Kramers-Kronig normalisation, absolute thickness and effective electron number from an energy-loss spectrum

1. Premises and conventions

A fast electron of charge −e, rest mass m and constant velocity v crosses a homogeneous, isotropic film of thickness t along z. The energy loss is E = ħω, fields vary in time as exp(−iωt′), where t′ is time, and SI units are used. The premises are as follows.

(a) The fields are unretarded, and losses at the two surfaces are left out, so the medium enters through its bulk dielectric function.

(b) The dielectric function does not depend on the wavevector q within the range of q that is collected. It is written ε(E), and the loss function is L(E) = Im[−1/ε(E)].

(c) The medium is passive, so L(E) ≥ 0 for E > 0, and L is not identically zero.

(d) The total potential responds causally and stably to an external charge. The function g(E) = 1/ε(E) − 1 is therefore taken to be analytic in the upper half of the complex E plane. It is also taken to be differentiable on the real axis.

(e) The response is real in time, so g(−E) is the complex conjugate of g(E) for real E. Hence Re g is even and Im g = −L is odd.

(f) At high energy all n electrons per unit volume respond as free charges, throughout the closed upper half plane.

(g) Separate losses are statistically independent. The incident beam is parallel, elastic deflection is left out, and a round aperture of small half-angle β, centred on the beam, collects the electrons.

I₀ denotes the collected zero-loss intensity. S(E) dE is the collected intensity of electrons that have lost energy exactly once, with a loss between E and E + dE.

2. Work done on the medium

The charge density of the electron is −e δ(r − vt′). Its Fourier component of wavevector q oscillates at ω = q·v = q_z v. Poisson's equation in the medium, solved component by component, gives the potential

φ(r, t′) = −(e/ε₀) ∫ d³q/(2π)³ exp[iq·(r − vt′)] / [q² ε(ħq_z v)].   (1)

The force along z is F = −e(−∂φ/∂z) = e ∂φ/∂z. At the position r = vt′ of the electron the exponential equals 1, so

F = −(e²/ε₀) ∫ d³q/(2π)³ i q_z / [q² ε(ħq_z v)].   (2)

The components q_z and −q_z are now added. The real part of 1/ε is even in q_z, and multiplied by q_z it cancels. The imaginary part is odd, and i·i Im(1/ε) = L. The pair therefore contributes 2q_z L, and

−F = (2e²/ε₀) ∫ d²q⊥/(2π)³ ∫₀^∞ dq_z q_z L(ħq_z v) / (q⊥² + q_z²).   (3)

This is the energy lost per unit path, and it is positive by premise (c). With q_z = E/(ħv), the product q_z dq_z becomes E dE/(ħv)².

In the quantum reading, the component (q⊥, ω) transfers energy in quanta E = ħω, each with transverse momentum ħq⊥. Let w(E) dE be the mean number of collected quanta per unit path in the interval dE. The energy lost per unit path to collected quanta is then ∫ E w(E) dE. Comparison with (3) gives

w(E) = [2e²/((2π)³ ε₀ ħ² v²)] L(E) ∫ d²q⊥ / (q⊥² + q_z²).   (4)

3. The aperture and the single-loss spectrum

The momentum of the electron is γmv, where γ = (1 − v²/c²)^(−1/2). A small deflection θ corresponds to q⊥ = γmvθ/ħ. The ratio q⊥/q_z is then θ/θ_E, with the characteristic angle

θ_E = E/(γmv²).   (5)

Since d²q⊥ = 2πq⊥ dq⊥, the aperture integral is

∫ d²q⊥/(q⊥² + q_z²) = 2π ∫₀^β θ dθ/(θ² + θ_E²) = π ln(1 + β²/θ_E²).   (6)

The prefactor of (4) times π is e²/(4π² ε₀ ħ² v²). The Bohr radius a₀ = 4πε₀ħ²/(me²) turns this into 1/(π a₀ m v²), so

w(E) = L(E) ln(1 + β²/θ_E²) / (π a₀ m v²).   (7)

The rest mass m stands in (7), while the factor γ enters through θ_E.

Let μ be the mean number of losses in the film, at all energies and angles. Independent losses follow a Poisson distribution. An electron has no loss with probability exp(−μ). It has exactly one loss, which lies in dE and within the aperture, with probability exp(−μ) t w(E) dE. The factor exp(−μ) cancels in the ratio S/I₀, which leaves

S(E) = K L(E) ln(1 + β²/θ_E²),  K = I₀ t/(π a₀ m v²).   (8)

Division of S by the logarithm thus yields L up to the constant K. One further condition is needed to find K.

4. The Kramers-Kronig relation

First the behaviour of g at high energy is found from premise (f). A free electron in a field of amplitude f obeys −mω²x = −ef, so x = ef/(mω²). The polarisation is −nex = −ne²f/(mω²). Hence

ε → 1 − E_p²/E²,  E_p² = ħ²ne²/(ε₀m),  and g → E_p²/E².   (9)

Consider the integral of g(E′)/(E′ − E) for real E along the following closed contour. It follows the real axis, passes the pole at E′ = E on a small semicircle above it, and returns on a large semicircle in the upper half plane. No singularity is enclosed, so Cauchy's theorem makes the integral zero. By (9) the integrand on the large semicircle falls as the inverse cube of the radius. The length of the arc grows as the first power, so this part vanishes. The small semicircle is run clockwise and gives −iπg(E). What remains is

P∫ g(E′) dE′/(E′ − E) = iπ g(E),   (10)

where P denotes the principal value and the integral runs from −∞ to ∞. The imaginary part of (10) reads

Re g(E) = (1/π) P∫ Im g(E′) dE′/(E′ − E).   (11)

Because Im g is odd, the negative half of the axis contributes Im g(E′)/(E′ + E) on the positive half. The sum 1/(E′ − E) + 1/(E′ + E) equals 2E′/(E′² − E²). With Im g = −L,

Re[1/ε(E)] = 1 − (2/π) P∫₀^∞ E′ L(E′) dE′/(E′² − E²).   (12)

5. Normalisation and absolute thickness

At E = 0 the odd function L vanishes, and L(E′)/E′ stays finite because g is differentiable. Equation (12) becomes

1 − Re[1/ε(0)] = (2/π) ∫₀^∞ L(E) dE/E.   (13)

The left side is abbreviated A. It is positive by premise (c). For a medium whose ε diverges at zero energy, A = 1.

Substitution of L from (8) into (13) gives the scale,

K = (2/(πA)) ∫₀^∞ S(E) dE / [E ln(1 + β²/θ_E²)].   (14)

Since t = π a₀ m v² K/I₀, the thickness is

t = (2a₀mv²/(I₀A)) ∫₀^∞ S(E) dE / [E ln(1 + β²/θ_E²)].   (15)

The static value ε(0) is thus the one property of the medium that must be known beforehand. After K is found, (8) gives L, (12) gives Re(1/ε), and ε follows from

ε = 1/[Re(1/ε) − iL].   (16)

6. Effective electron number

Now let E g(E) be integrated along the real axis from −ρ to ρ and back on the semicircle of radius ρ in the upper half plane. The sum is again zero. On the semicircle E g → E_p²/E, and the integral of dE/E over the half turn is iπ, so this part tends to iπE_p². On the real axis E Re g is odd and cancels, while E Im g = −E L is even. Therefore −2i ∫₀^∞ E L dE + iπE_p² = 0, or

∫₀^∞ E L(E) dE = (π/2) E_p² = πħ²ne²/(2ε₀m).   (17)

Solved for n and cut off at a finite energy, this defines the effective electron density

n_eff(E) = (2ε₀m/(πħ²e²)) ∫₀^E E′ L(E′) dE′.   (18)

It does not decrease with E, because L ≥ 0, and it tends to n. With N_a atoms per unit volume, the effective electron number per atom is N_eff(E) = n_eff(E)/N_a.

7. Truncation of the spectrum

Let the spectrum end at E_c, and let (14) be applied with E_c as upper limit and the correct A. Two missing fractions are defined:

δ = (2/(πA)) ∫_{E_c}^∞ L dE/E,  η = (2/(πE_p²)) ∫_{E_c}^∞ E L dE.   (19)

By (13) the truncated integral in (14) is smaller than the full one by the factor 1 − δ. Marking quantities recovered from the truncated spectrum with an asterisk,

K* = (1 − δ)K,  t* = (1 − δ)t,  L* = L/(1 − δ).   (20)

The recovered thickness cannot exceed the true one, and the recovered loss function cannot be smaller than the true one. The electron density carries both fractions, since (17) and (18) give

n*_eff(E_c) = n(1 − η)/(1 − δ).   (21)

8. Drude-Lorentz test spectrum

The test medium has one oscillator of energy E_b and damping Γ > 0:

ε(E) = 1 + E_p²/(E_b² − E² − iΓE).   (22)

Let E_r² = E_b² + E_p². Bringing (22) to a common denominator and inverting it gives

1/ε(E) = 1 − E_p²/(E_r² − E² − iΓE).   (23)

The poles of (23) lie at E = −iΓ/2 ± (E_r² − Γ²/4)^(1/2). Both have a negative imaginary part: if the square root is imaginary, its modulus is less than Γ/2. The function g = 1/ε − 1 is therefore analytic in the upper half plane, and it tends to E_p²/E², as premises (d) and (f) require. The imaginary part of (23) yields

L(E) = E_p²ΓE/D(E),  D(E) = (E_r² − E²)² + Γ²E².   (24)

From (23) at E = 0, A = E_p²/E_r².

For large E, E³L tends to E_p²Γ. The integrals in (19) then tend to E_p²Γ/(3E_c³) and E_p²Γ/E_c. To leading order in 1/E_c,

δ ≈ 2ΓE_r²/(3πE_c³),  η ≈ 2Γ/(πE_c).   (25)

The fraction missing from the thickness thus falls as the third power of 1/E_c, and that missing from the oscillator sum (17) as the first power.

The principal value in (12) also needs a form suited to a truncated spectrum. For 0 < E < E_c,

P∫₀^{E_c} dE′/(E′² − E²) = (1/(2E)) ln[(E_c − E)/(E_c + E)],   (26)

because (1/(2E)) ln|(E′ − E)/(E′ + E)| is an antiderivative that vanishes at E′ = 0, and its symmetric limits at E′ = E cancel. Subtracting and adding E L(E) in the numerator gives

P∫₀^{E_c} E′L(E′) dE′/(E′² − E²) = ∫₀^{E_c} [E′L(E′) − E L(E)] dE′/(E′² − E²) + (L(E)/2) ln[(E_c − E)/(E_c + E)].   (27)

For the loss function (24) the factor E′² − E² divides out, and the first integrand on the right is

E_p²Γ(E_r⁴ − E²E′²)/[D(E)D(E′)].   (28)

This is smooth at E′ = E. Replacing L by L* multiplies (27) by 1/(1 − δ).

9. Numerical illustration

The medium is a model semiconductor film with assumed parameters E_p = 16 eV, E_b = 5 eV and Γ = 4 eV, and an assumed atomic density N_a = 5 × 10²² cm⁻³. It follows that E_r = 16.8 eV, ε(0) = 11.2 and A = 0.911. The film has t = 50 nm, the kinetic energy of the beam is 200000 eV, the aperture is β = 0.01 rad, and the spectrum ends at E_c = 100 eV.

The kinetic energy divided by mc² equals γ − 1, so γ = 1.39 and mv² = mc²(1 − 1/γ²) = 2.47 × 10⁵ eV. Equation (8) then generates the test spectrum. Its integral up to E_c is 0.289 I₀.

The spectrum is now treated as data, with ε(0) as the known constant. Equation (15), with its integral ended at E_c, returns

t* = 49.988 nm.

The missing fraction is δ = 2.47 × 10⁻⁴, against 2.39 × 10⁻⁴ from the leading form (25). Normalisation with K* and the integral (18) give the following values.

E = 10 eV: S/I₀ = 0.00424 per eV, L* = 0.298, N*_eff = 0.0656
E = 20 eV: S/I₀ = 0.0125 per eV, L* = 0.996, N*_eff = 2.70
E = 50 eV: S/I₀ = 1.06 × 10⁻⁴ per eV, L* = 0.0103, N*_eff = 3.51
E = 100 eV: S/I₀ = 9.32 × 10⁻⁶ per eV, L* = 0.00108, N*_eff = 3.62

The full electron number of the model is n/N_a = 3.71. The missing fraction of the oscillator sum is η = 0.0259, against 0.0255 from (25). Here η exceeds δ, so by (21) the recovered electron number at E_c lies below the full one.

The truncation of the spectrum, treated in Section 7, is illustrated by plotting the missing fractions δ and η from (19) against E_c, together with their leading forms (25), for fixed E_p = 16 eV, E_b = 5 eV and Γ = 4 eV. Both fractions lie above their leading forms and approach them as E_c grows. Over the whole range shown δ is smaller than η and falls more steeply, so extending the spectrum corrects the thickness much sooner than the oscillator sum.

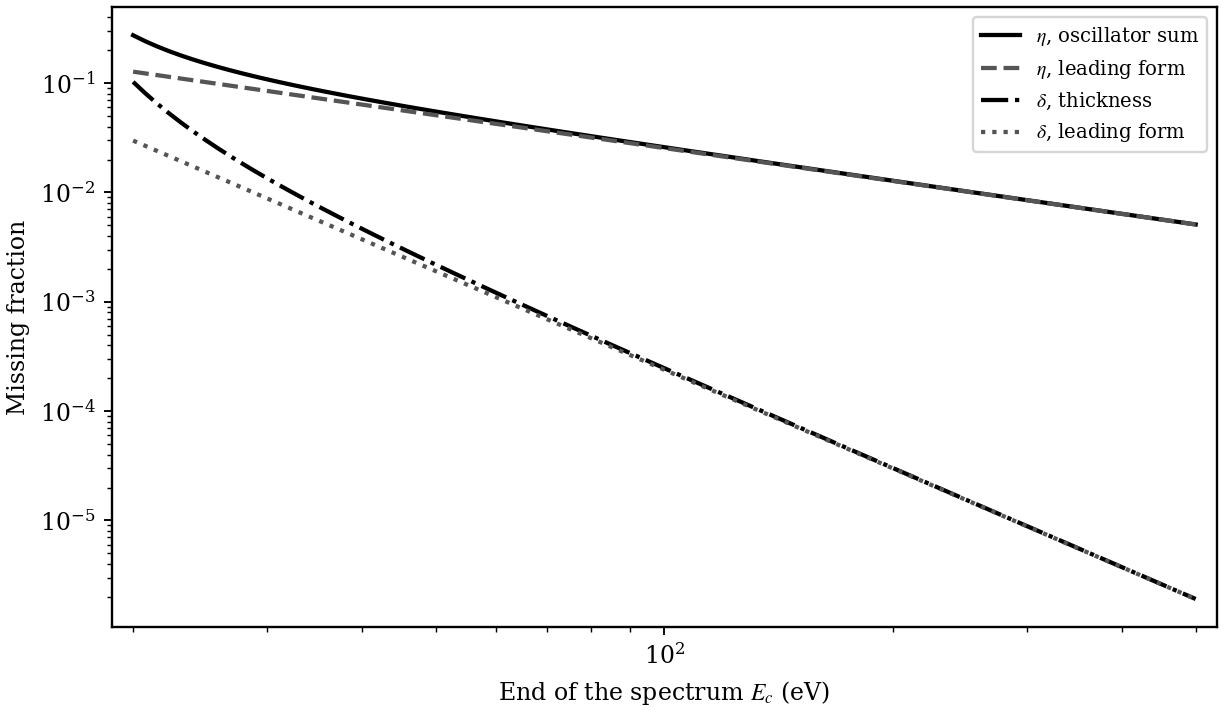

Finally, (12) with (27) and (28) gives Re(1/ε)* = −0.3486 at E = 10 eV. Equation (16) turns this and L* into

ε* = −1.657 + 1.417 i,

while the model (22) has ε = −1.657 + 1.417 i at the same energy.